\section*{Worked problem: loss of threading arms in a tensile Si film}

\textbf{Problem.} A model (001) Si film on relaxed SiGe is annealed at 850~$^\circ$C. Its initial tensile misfit strain is $\varepsilon_m=0.8\,\%$, and its initial density of threading arms is $N_0=10000\ \mathrm{mm^{-2}}$. The anneal stops when the relieved (plastic) strain $\varepsilon_p$, counted positive from zero, reaches $\varepsilon_f=0.2\,\%$.

The assumed parameters are the lattice parameter $a=0.54$~nm, the capture radius $r=50$~nm and the dimensionless annihilation coefficient $k=2$. The arms glide along the interface at the common speed
\begin{equation}
v=v_0(T)\left(1-\frac{\varepsilon_p}{\varepsilon_m}\right),\qquad
v_0(T)=v_\infty e^{-Q/k_BT},
\end{equation}
with assumed $v_\infty=100000$~m/s and $Q=2.2$~eV. The product $kr$ is constant, no arms are created or blocked, and half of them serve each of the two in-plane $\langle110\rangle$ directions.

Find (a) the law $N(\varepsilon_p)$, (b) the final arm density, and (c) the anneal time, also for an anneal to the same $\varepsilon_f$ at 800~$^\circ$C.

\textbf{Solution.} (a) Pairwise annihilation removes arms at the rate
\begin{equation}
\frac{dN}{dt}=-k\,r\,v\,N^2 .
\end{equation}
Each gliding arm lengthens its misfit segment at the rate $v$. The line length per area in each of the two orthogonal arrays therefore grows at $Nv/2$. An array with line length $\rho$ per area relieves the strain $b_p\rho$ normal to its lines, where $b_p$ is the in-plane Burgers component normal to the line. Hence
\begin{equation}
\frac{d\varepsilon_p}{dt}=\frac{b_pNv}{2}.
\end{equation}
While $v>0$, division of the two rates cancels $v$:
\begin{equation}
\frac{dN}{d\varepsilon_p}=-\frac{2kr}{b_p}N
\quad\Longrightarrow\quad
N=N_0\exp\left(-\frac{2kr\,\varepsilon_p}{b_p}\right).
\end{equation}
At a given $\varepsilon_p$, neither the velocity law nor the temperature history affects $N$ under these premises.

(b) Take $60^\circ$ dislocations with $\mathbf b=\tfrac a2[101]$ and line direction $[110]$. Projection on the in-plane normal $[1\bar10]/\sqrt2$ gives
\begin{equation}
b_p=\frac{a}{2\sqrt2}=0.191\ \mathrm{nm}.
\end{equation}
The exponent at the end of the anneal has the magnitude
\begin{equation}
\Lambda=\frac{2kr\varepsilon_f}{b_p}
=\frac{2\times 2\times 50\ \mathrm{nm}\times 0.2\,\%}{0.191\ \mathrm{nm}}
=2.10.
\end{equation}
The final density is
\begin{equation}
N_f=10000\ \mathrm{mm^{-2}}\times e^{-\Lambda}
=1231\ \mathrm{mm^{-2}},
\end{equation}
so 87.7\,\% of the arms have annihilated.

(c) Insert $N(\varepsilon_p)$ and $v$ into the strain rate and set $u=\varepsilon_p/\varepsilon_f$. Integration from $u=0$ to $u=1$ gives
\begin{equation}
t=\frac{2\varepsilon_f}{b_pN_0v_0}\,J,\qquad
J=\int_0^1\frac{e^{\Lambda u}}{1-(\varepsilon_f/\varepsilon_m)u}\,du=4.10.
\end{equation}
At $T=(850+273.15)\ \mathrm{K}=1123.15$~K the speed scale is $v_0=13.4\ \mu\mathrm{m/s}$, and
\begin{equation}
t=\frac{2\times 0.2\,\%\times 4.10}
{0.191\ \mathrm{nm}\times 10000\ \mathrm{mm^{-2}}\times 13.4\ \mu\mathrm{m/s}}
=10.7\ \mathrm{min}.
\end{equation}
At 800~$^\circ$C, $v_0=4.66\ \mu\mathrm{m/s}$ and the time is 30.7~min. The cooler anneal takes longer, but it ends at the same $N_f$ because it ends at the same plastic strain.

The anneal time $t$ is plotted on a logarithmic scale against the final plastic strain $\varepsilon_f$ for the two temperatures, with $\varepsilon_m=0.8\,\%$, $N_0=10000\ \mathrm{mm^{-2}}$, $k=2$, $r=50$~nm and the remaining parameters held at the values of the problem. The two curves keep a constant vertical distance, since at every $\varepsilon_f$ the cooler anneal takes 2.88 times as long. Along each curve, further strain takes ever more time to relieve, because fewer arms remain and they glide more slowly.

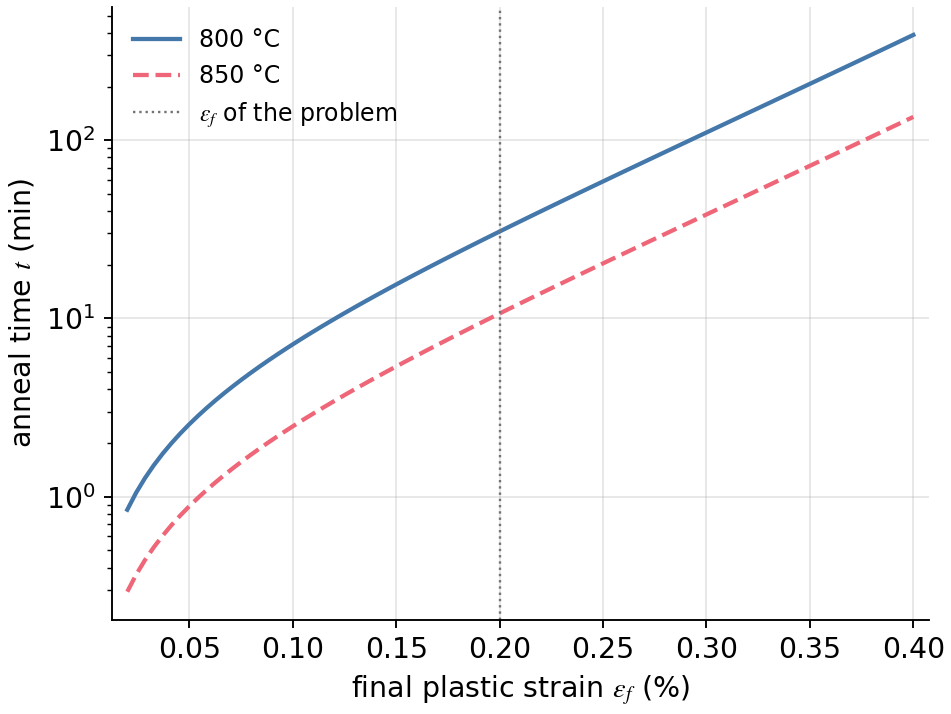

